# Work-function change from a layer of adsorbate dipoles

**Result.** A layer of $n$ adsorbates per area, each with normal dipole moment $\mu$, changes the work function by

$$\Delta\Phi=-\frac{e\,\mu\,n}{\varepsilon_0}.$$

I count $\mu$ positive when its positive end points to vacuum, and I write $e>0$ for the elementary charge. A positive $\mu$ lowers the work function.

My model has the arrangement of Cs on W(110) at low coverage: separate adatoms on a flat metal face, each with its positive end outward. The numbers below are parameters of this model.

## Definitions that both routes share

The axis $z$ points along the outward normal. The potential $\phi$ is electrostatic, and an electron has potential energy $-e\phi$. With $\phi_{\rm vac}$ the potential just outside the face and $E_F$ the Fermi level,

$$\Phi=-e\phi_{\rm vac}-E_F .$$

"Just outside" means above the charge of the surface and above the lateral ripple of its potential, but at a height small compared with the width of the face. The ripple dies out because, above the charge, a component with lateral wavevector $\mathbf G\neq0$ obeys $\phi_G''=G^2\phi_G$. Its bounded solution is proportional to $e^{-Gz}$. What remains is the lateral mean, marked by a bar.

Let $\Delta\rho$ be the total charge density of the covered metal minus that of the bare metal, with nuclei and electrons both counted. I take both surfaces as neutral, so that

$$\int\Delta\bar\rho\,dz=0,\qquad n\mu=\int z\,\Delta\bar\rho(z)\,dz .$$

The first equation makes the second independent of the origin of $z$: a shift by $c$ adds $c\int\Delta\bar\rho\,dz=0$.

This $\mu$ contains the charge rearrangement of the substrate. To see how much that matters, I split $\Delta\rho$ into the densities of neutral, spherical free atoms at height $z_a$ and a remainder $\delta\rho$. Each free atom contributes $z_a$ times its total charge, which is zero. Hence

$$n\mu=\int z\,\delta\bar\rho(z)\,dz ,$$

and for such atoms the whole moment comes from the rearrangement on bonding, in the adatom and in the metal together. Because all polarisation charge is already in $\Delta\rho$, the permittivity that belongs in the electrostatics is $\varepsilon_0$.

## Derivation 1: integrating Poisson's equation through the surface

I compare a covered and a bare half-space of the same metal. Deep inside, the two have the same bulk charge density, and the distance between $E_F$ and the mean bulk potential is the same. I fix the constant in $\phi$ so that the deep potentials coincide. The Fermi levels then coincide as well, and

$$\Delta\Phi=-e\,\Delta\phi_{\rm vac}.$$

It remains to find $\Delta\phi_{\rm vac}$. Let $\Delta\bar\rho$ vanish below $z=-d$, where the metal has screened the disturbance, and above $z=b$. Averaging Poisson's equation over a lateral period removes the lateral derivatives, since their integrals cancel between opposite edges of the cell:

$$\frac{d^2\Delta\bar\phi}{dz^2}=-\frac{\Delta\bar\rho}{\varepsilon_0}.$$

Below $-d$ both $\Delta\bar\phi$ and its slope are zero. The first integration gives

$$\frac{d\Delta\bar\phi}{dz}=-\frac1{\varepsilon_0}\int_{-d}^{z}\Delta\bar\rho(s)\,ds .$$

Above $b$ this slope vanishes by neutrality, so the vacuum potential is flat there. The second integration gives its value:

$$\Delta\phi_{\rm vac}=-\frac1{\varepsilon_0}\int_{-d}^{b}dz\int_{-d}^{z}\Delta\bar\rho(s)\,ds .$$

I exchange the order of integration. For a fixed $s$, the variable $z$ runs from $s$ to $b$, which supplies a factor $b-s$:

$$\Delta\phi_{\rm vac}=-\frac1{\varepsilon_0}\int_{-d}^{b}(b-s)\,\Delta\bar\rho(s)\,ds
=\frac1{\varepsilon_0}\int_{-d}^{b}s\,\Delta\bar\rho(s)\,ds=\frac{n\mu}{\varepsilon_0}.$$

The term with $b$ has dropped out by neutrality. Multiplication by $-e$ gives

$$\Delta\Phi=-\frac{e\mu n}{\varepsilon_0}.$$

**Check on a profile.** Take $\Delta\bar\rho=C(3z^2/b^2-1)$ for $0<z<b$ and zero elsewhere, with $C>0$. Its integral is $C(b-b)=0$. Its first moment is $C(3b^2/4-b^2/2)=Cb^2/4$. The inner integral of the double integration is $C(z^3/b^2-z)$, so the potential step is $-C(b^2/4-b^2/2)/\varepsilon_0=Cb^2/(4\varepsilon_0)$. The two agree in size and sign.

## Derivation 2: one charged capacitor, assembled in two orders

Here I integrate no field through the surface. I use a thick, neutral metal slab with a front face toward $+z$ and a back face toward $-z$, and I compare two amounts of work.

I freeze the charge density $\rho$ of the slab as it is without any external field. Its dipole moment per area is

$$P=\int z\,\bar\rho(z)\,dz .$$

Two thin plates, one in the vacuum on each side, carry uniform fixed charge: $-\sigma$ per area in front and $+\sigma$ behind. All work is counted per area in the limit of infinite width, with edge contributions dropped.

**Order A: slab first, plates charged afterwards.** Let $\phi_f$ and $\phi_b$ be the mean potentials that the slab produces at the front and back plates. Charging the plates takes the work $w_0$ that they need without the slab, plus the energy of their charge in the slab's potential:

$$w_A=w_0-\sigma\phi_f+\sigma\phi_b .$$

**Order B: plates charged first, slab inserted afterwards.** Charging takes $w_0$. The field between the plates is uniform, points toward $+z$ and has the strength $F=\sigma/\varepsilon_0$. Its potential is $-Fz$ plus a constant, and the constant has no effect on a neutral slab. Inserting the frozen slab therefore takes

$$\int\bar\rho(z)\,(-Fz)\,dz=-FP,\qquad w_B=w_0-\frac{\sigma P}{\varepsilon_0}.$$

The slab's own assembly energy is the same in both orders and is left out of both. The final charge arrangements are identical and electrostatic forces are conservative, so $w_A=w_B$. Dividing by $\sigma$ gives

$$\phi_f-\phi_b=\frac{P}{\varepsilon_0}.$$

The strength of the plates has cancelled. What is left is a property of the unperturbed slab, so freezing its charge has introduced no error in this relation.

Now I bring in the work function. Each slab is in electronic equilibrium and has one Fermi level. The definition of $\Phi$, applied to its two faces, gives

$$\Phi_f-\Phi_b=-e(\phi_f-\phi_b)=-\frac{eP}{\varepsilon_0}.$$

I write this once for a bare slab and once for a slab with adsorbates on its front face. The slab is thick enough that its back face is the same in both cases, so $\Phi_b$ is the same. The difference in $P$ is the first moment of $\Delta\bar\rho$, which is $n\mu$. Subtraction gives

$$\Delta\Phi=\Delta\Phi_f=-\frac{e\mu n}{\varepsilon_0}.$$

**Check on one dipole.** A uniform plate samples the potential of each adsorbate over the whole plane. For a point dipole $\mu$ at the origin and a plate at $z=L>0$,

$$\int_0^\infty\frac{\mu L}{4\pi\varepsilon_0(r^2+L^2)^{3/2}}\,2\pi r\,dr=\frac{\mu}{2\varepsilon_0}.$$

The plate at $z=-L$ gives $-\mu/(2\varepsilon_0)$. The difference is $\mu/\varepsilon_0$ per adsorbate, and $n$ adsorbates per area give $n\mu/\varepsilon_0$.

## Which dipole goes in: the factor of two from image charges

I model an adatom as a point charge $q$ at height $h_q$ above an ideal conductor that fills $z<0$. The charge induced on the conductor's surface is

$$\sigma_{\rm ind}(r)=-\frac{q\,h_q}{2\pi(r^2+h_q^2)^{3/2}},$$

and its integral over the plane is $-q$. This real charge lies at $z=0$, so the moment is $\mu=qh_q$.

An image charge $-q$ at $z=-h_q$ reproduces the potential in the vacuum. For an array of $n$ such adatoms per area, averaging over a lateral cell turns the sum over adatoms into an integral of one adatom's potential over the plane. At $z>h_q$ the mean potential relative to the conductor is

$$\bar\phi=\frac{nq}{2\varepsilon_0}\int_0^\infty\left[\frac{1}{\sqrt{r^2+(z-h_q)^2}}-\frac{1}{\sqrt{r^2+(z+h_q)^2}}\right]r\,dr .$$

The integral equals $(z+h_q)-(z-h_q)=2h_q$, and so

$$\bar\phi=\frac{nqh_q}{\varepsilon_0}=\frac{n\mu}{\varepsilon_0}.$$

The pair of charge and image has the moment $2qh_q$. Putting that into the Helmholtz relation would double the step. The moment that belongs there is that of the real charge, including the induced charge where it actually lies.

## Numbers for the model

I use an assumed dipole moment of 8 D and an assumed density of 0.2 nm$^{-2}$. The length $n^{-1/2}$, which measures the spacing of the adatoms, is 2.24 nm. The relation gives

$$\Delta\Phi=−0.603\ \text{eV}.$$

With an assumed charge height of 0.25 nm, the point-charge model needs $q=\mu/h_q=0.666\,e$ to produce this moment. Its averaged image potential leads to the same $\Delta\Phi$.

Above the conductor surface the two curves coincide and level off at 0.603 V, but below it they part. They show the mean potential $\bar\phi(z)$ of the adatom charges, once with the real induced charge at $z=0$ and once with the image charges at $z=-h_q$, for $n=0.2$ nm$^{-2}$, $\mu=8$ D and $h_q=0.25$ nm. The real charges leave the metal at zero potential, whereas the potential of the pair continues down to −0.603 V, which makes its full step twice as large.

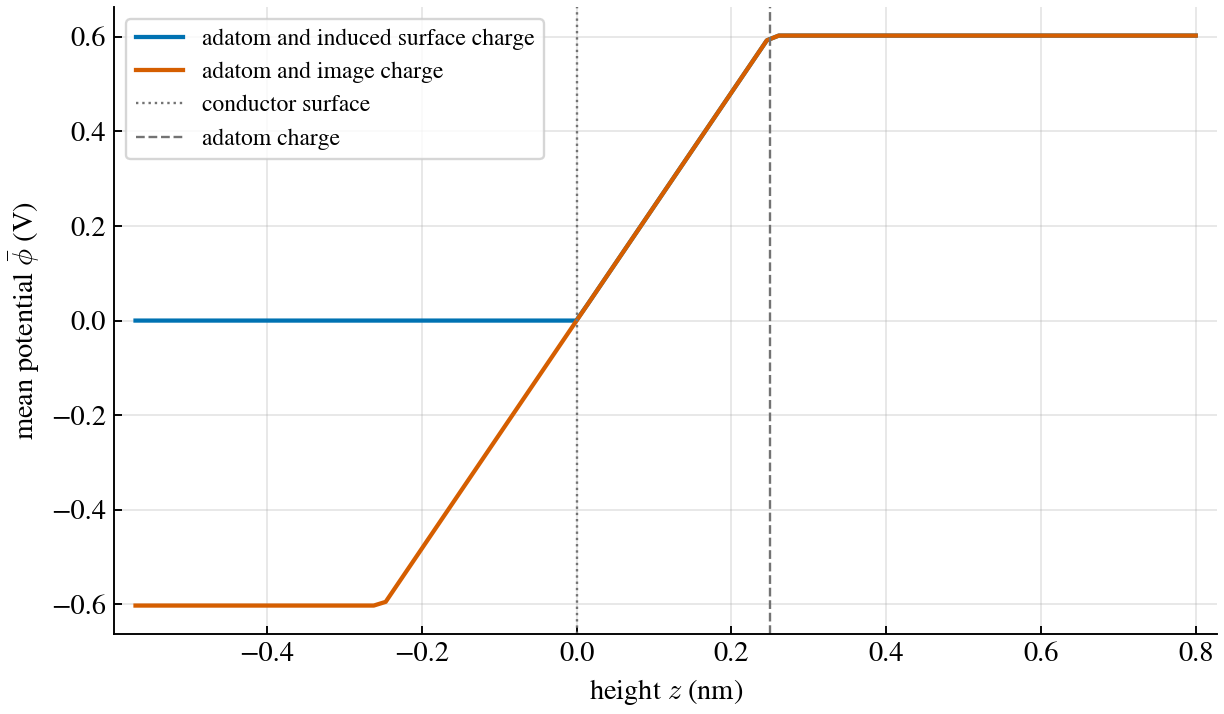

At low coverage I let $\mu(n)$ approach a finite limit $\mu_0$ as $n\to0$. Dividing the relation by $n$ then gives the initial slope

$$\lim_{n\to0}\frac{\Delta\Phi}{n}=-\frac{e\mu_0}{\varepsilon_0}.$$

If I take the assumed moment as $\mu_0$, the slope is −3.01 eV nm$^2$. At finite coverage the relation keeps its form with the moment $\mu(n)$ of that coverage, so any curvature of $\Delta\Phi(n)$ is a change of $\mu$ with $n$.

## What each route assumes

**Both routes** assume neutral surfaces, an unchanged bulk metal, and a vacuum level read above the lateral ripple but close to a wide face. Both define $\mu$ by the first moment of the full density difference. Neither takes the adsorbates as point dipoles, and neither needs $\mu$ to be independent of coverage.

**Derivation 1** assumes in addition:

- a laterally periodic density difference, so that the averaged Poisson equation holds in one dimension;
- a density difference confined to a finite range of $z$, with no added field deep in the metal;
- a common reference in the bulk, which ties the Fermi levels of the covered and the bare metal together.

**Derivation 2** assumes in addition:

- conservative electrostatic forces and the uniform field of a wide capacitor, with vanishing edge contributions per area;
- one Fermi level throughout each slab;
- a slab thick enough that adsorption on the front leaves the back face unchanged.

The first route obtains the step from the field inside the surface layer. The second obtains it from the equality of two amounts of work, with the bare back face as its reference.